A carrier in a thin semiconductor layer must diffuse to a surface before it can recombine there. For two equal surfaces, a common shortcut adds the two limiting times,

$$\tau_s\approx\frac{W}{2S}+\frac{W^2}{\pi^2D},$$

where $W$ is the thickness, $S$ the surface recombination velocity and $D$ the diffusion coefficient. The exact $\tau_s$ belongs to the slowest-decaying diffusion mode. The map, calculated for a model n-type semiconductor at 400 K and fixed excess carrier density, shows where $\tau_s$ equals the radiative lifetime $\tau_{rad}$.

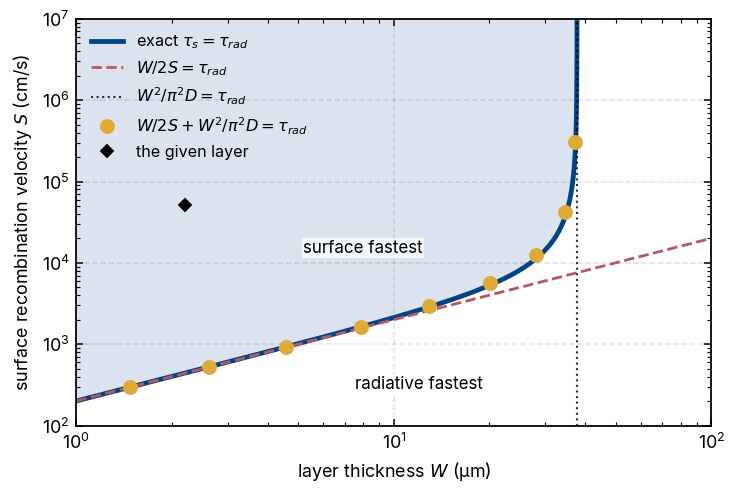

**1. Which values of $\tau_{rad}$ and $D$ were used?**

Each straight line gives one of them. Read $S$ where the dashed line crosses $W=10$ µm; $W/2S$ then gives $\tau_{rad}\approx0.25$ µs. Put this and the position $W_c$ of the dotted line into $D=W_c^2/\pi^2\tau_{rad}$, and you get about 6 cm²/s.

**2. What happens to the boundary if $D$ is quadrupled and $\tau_{rad}$ is kept?**

The dashed line stays put, since it contains no $D$. The dotted line moves to twice its thickness, because $W_c\propto\sqrt D$. The blue curve therefore follows the dashed line further before turning upward. Changing $\tau_{rad}$ instead would shift both lines.

**3. The layer marked by the diamond is to be thickened until radiative recombination matches surface recombination. How much thickness does a tenfold cut in $S$ save?**

Go right from the diamond to the blue curve, then repeat one decade lower. The required thickness shrinks by a factor of only about 1.8. The first crossing lies on the steep part, where diffusion takes most of the time and the surface hardly sets the pace. On the dashed part, the same cut would have saved a full factor of ten.

**4. The topmost yellow point lies on the blue curve. Does the shortcut therefore return the right $S$ there?**

No: it returns an $S$ more than 20% too high. On a nearly vertical curve, an error in $S$ slides the point *along* the line, so it hardly shows.

To find its size, set $W=W_c(1-\delta)$ with $\delta\ll1$. The shortcut leaves $\tau_{rad}-W^2/\pi^2D\approx2\delta\,\tau_{rad}$ for the surface step, so

$$S_{sum}\approx\frac{W_c}{4\delta\,\tau_{rad}}.$$

The exact condition is $S=(2D/W)\,x\tan x$ with $x=W/(2\sqrt{D\tau_{rad}})$. Near the wall $x\tan x\approx1/\delta$, hence

$$S_{exact}\approx\frac{2D}{W_c\,\delta},\qquad \frac{S_{sum}}{S_{exact}}\to\frac{W_c^2}{8D\tau_{rad}}=\frac{\pi^2}{8}\approx1.23.$$

In this same limit the shortcut's error in $\tau_s$ vanishes. A formula can thus predict lifetimes almost perfectly and still give a biased $S$ when it is inverted.

The run behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
